# Estimating the hidden switch at α = 3

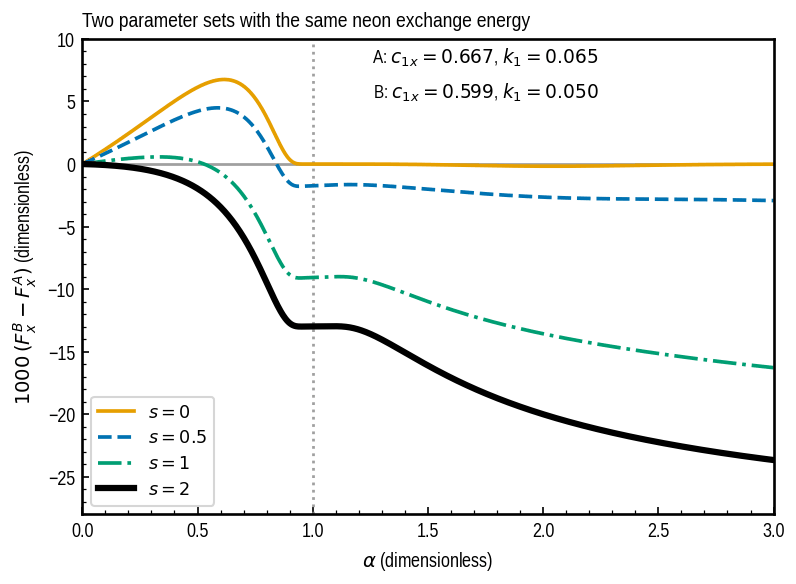

Set A is the published exchange part of the SCAN density functional. Set B is a variant tuned to give the same neon exchange energy. The curves compare their enhancement factors $F_x$, which multiply the local exchange energy density. Here $s$ is the reduced density gradient, and $\alpha$ is a kinetic-energy variable equal to 1 in a uniform gas.

Follow the black curve to the right of the dotted line. What makes it fall? In SCAN,

$$F_x=\{h_1+f(\alpha)\,[h_0-h_1]\}\,g(s),$$

where $h_0$ is constant, $h_1(s,\alpha)$ contains $k_1$, and $g$ damps large gradients. For $\alpha>1$ both sets share the same switch $f$, so

$$F_x^B-F_x^A=(1-f)\,g\,(h_1^B-h_1^A).$$

Two explanations are possible: $f$ turns negative and magnifies a fixed gap in $h_1$, or the gap itself widens with $\alpha$.

**Estimate.** Assume the first. Since $f(1)=0$, the ratio of two heights on the black curve gives the switch:

$$1-f(3)\approx\frac{-23.7}{-13.0}=1.82,\qquad f(3)\approx-0.82.$$

Reading each height to ±0.3 allows ratios from 1.76 to 1.89, so $f(3)=-0.82\pm0.07$. On this account, a change in $k_1$ counts about 80% more at $\alpha=3$ than at $\alpha=1$.

Now form the same ratio on the teal curve. Because $f$ doesn't depend on $s$, the agreement you find favours the switch, though a gap widening by the same factor at both gradients would look identical.

**Deciding calculation.** Recompute the black and teal curves from $\alpha=1$ to 3 with $f=0$ in both sets, leaving $h_1$ untouched.

- If the switch is responsible, each curve stays close to its height at the dotted line.
- If the gap widens, each still descends to its present right-hand end.

For black, these outcomes differ by about 0.011 in $F_x$, so evaluating $F_x$ to 0.001 is enough. An intermediate result would show how much each mechanism contributes.